## Problem: ethyl groups shared by Zn adatoms and a Cu surface

A model Cu surface carries Zn adatoms. Each Zn adatom is one A site, and each ethyl-binding place on the Cu is one B site. A site holds at most one ethyl group.

| Quantity | Value |
|---|---|
| Zn sites, $N_A$ | 3 × 10¹⁴ cm⁻² |
| Cu sites, $N_B$ | 6 × 10¹⁴ cm⁻² |
| Ethyl on Zn before exchange | one per adatom |
| Ethyl on Cu before exchange | 1.5 × 10¹⁴ cm⁻² |
| Temperature, $T$ | 400 K |
| Exchange free energy, $\Delta g$ (assumed) | −0.08 eV |

Here $\Delta g=g_A-g_B$, where $g_i$ is the free energy of an occupied site $i$ minus that of the same site empty. The negative sign favours Zn. The values $g_i$ do not depend on coverage, ethyl groups neither leave nor decompose, and the numbers of sites stay fixed.

Find the equilibrium occupations $\theta_A$ and $\theta_B$, and the density of ethyl groups that move from Zn to Cu.

## Solution, as margin comments

**Beside "mean coverage": count per site.** The total ethyl density is $n=N_A+n_{B,0}$, where $n_{B,0}$ is the initial density on Cu. This gives $n=$ 4.50 × 10¹⁴ cm⁻². Define

$$f=\frac{N_A}{N_A+N_B},\qquad t=\frac{n}{N_A+N_B}.$$

The densities cancel in units, leaving $f=$ 0.333 and $t=$ 0.500. Conservation of ethyl reads

$$f\theta_A+(1-f)\theta_B=t.$$

**Beside "equilibrium constant": where the empty sites enter.** On a large patch, let $N_i$ and $n_i$ temporarily denote numbers of sites and ethyl groups. The free energy is

$$F=n_Ag_A+n_Bg_B-k_BT\ln\left[\binom{N_A}{n_A}\binom{N_B}{n_B}\right].$$

By Stirling's formula, $\partial\ln\binom{N_i}{n_i}/\partial n_i=\ln[(1-\theta_i)/\theta_i]$ to leading order, with $\theta_i=n_i/N_i$. Since $dn_B=-dn_A$, setting $dF/dn_A=0$ gives

$$\Delta g+k_BT\ln\frac{\theta_A}{1-\theta_A}-k_BT\ln\frac{\theta_B}{1-\theta_B}=0,$$

$$K\equiv\frac{\theta_A(1-\theta_B)}{\theta_B(1-\theta_A)}=e^{-\Delta g/k_BT}.$$

The second derivative, $k_BT\{1/[n_A(1-\theta_A)]+1/[n_B(1-\theta_B)]\}$, is positive, so this is a minimum. With $k_BT=$ 34.5 meV, the exponent is dimensionless and $K=$ 10.2.

**Beside "eliminate $\theta_A$": the missing algebra.** Solving the definition of $K$ for $\theta_A$ gives

$$\theta_A=\frac{K\theta_B}{1+(K-1)\theta_B}.$$

Insert this into the ethyl balance and multiply by $1+(K-1)\theta_B$:

$$a\theta_B^2+b\theta_B-t=0,$$

$$a=(1-f)(K-1),\qquad b=fK+1-f-t(K-1).$$

**Beside "take the physical root": why there is one.** Call the left side $P(\theta_B)$. For $0<f<1$, $0<t<1$ and $K>0$,

$$P(0)=-t<0,\qquad P(1)=K(1-t)>0.$$

A polynomial of degree at most two with opposite signs at the ends has one root between them.

**Beside "quadratic formula": which sign.** At that root $P$ rises through zero, so its slope $2a\theta_B+b$ is positive and equals $+\sqrt{b^2+4at}$. Hence, for $a\ne0$,

$$\theta_B=\frac{-b+\sqrt{b^2+4at}}{2a}=\frac{2t}{b+\sqrt{b^2+4at}}.$$

The second form follows on multiplying numerator and denominator by $b+\sqrt{b^2+4at}$. It also covers $K=1$: then $a=0$, $b=1$ and $\theta_B=t$, as the linear equation requires.

**Beside "insert numbers": the negative coefficient is harmless.** Here $a=$ 6.12 and $b=$ −0.531. Although $b$ is negative, $a>0$ makes the square root larger than $|b|$, so the denominator is positive. The occupations are

- Cu: $\theta_B=$ 0.332
- Zn: $\theta_A=$ 0.835

**Beside "ligand partition": return to densities.** Restoring $N_i$ as site densities, multiply each occupation by its own site density:

- Ethyl on Zn: $N_A\theta_A=$ 2.51 × 10¹⁴ cm⁻²
- Ethyl on Cu: $N_B\theta_B=$ 1.99 × 10¹⁴ cm⁻²

Every Zn adatom was occupied at the start, so the density transferred to Cu is

$$\Delta n=N_A(1-\theta_A),$$

which is **4.94 × 10¹³ cm⁻²**. The gain on Cu, $N_B\theta_B-n_{B,0}$, has the same value. Ethyl moves to Cu even though $\Delta g$ favours Zn, because the initially full Zn sites gain configurational entropy when some become empty.

**Beside "ratio of coverages": why $K\ne\theta_A/\theta_B$.** Dropping the empty-site factors would give $\theta_A=K\theta_B$. With the ethyl balance, this leads to

$$\theta_A=\frac{Kt}{fK+1-f},$$

or 1.25 for the present data. That exceeds one ethyl group per Zn adatom and contradicts the site model. The factors $1-\theta_A$ and $1-\theta_B$ enforce the capacity of each metal.

The plot below shows both occupations and the faulty $\theta_A$ against $\Delta g$, at 400 K with the site densities and the total ethyl density held fixed. All three curves meet at $\Delta g=0$, where $\theta_A=\theta_B=t$. As $\Delta g$ becomes more negative, the faulty curve crosses the capacity of one ethyl group per site, while the full $\theta_A$ levels off below it and the excess ethyl stays on Cu.

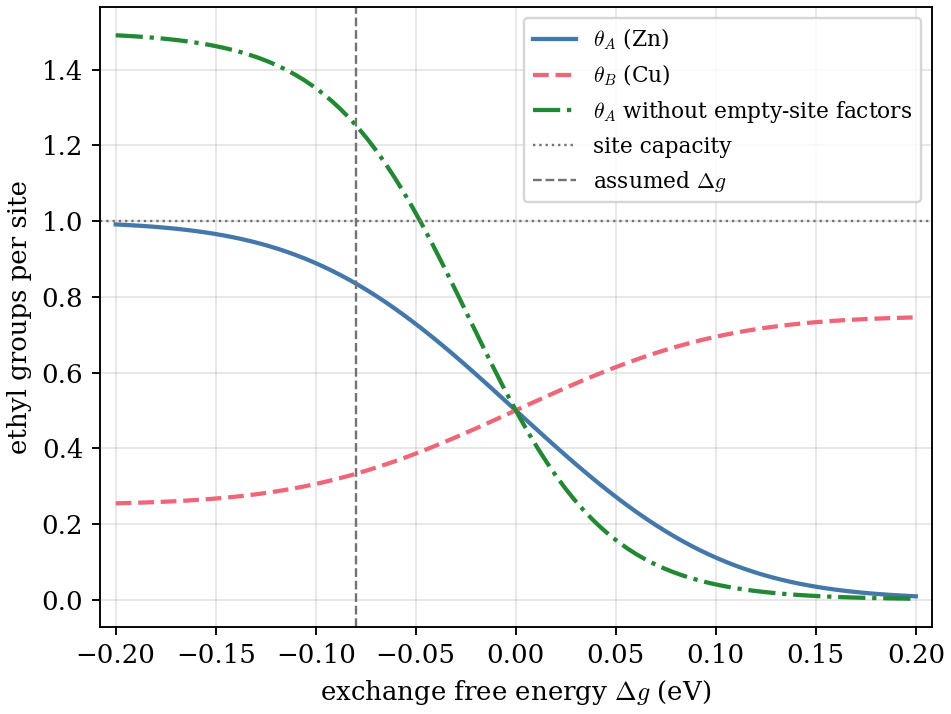

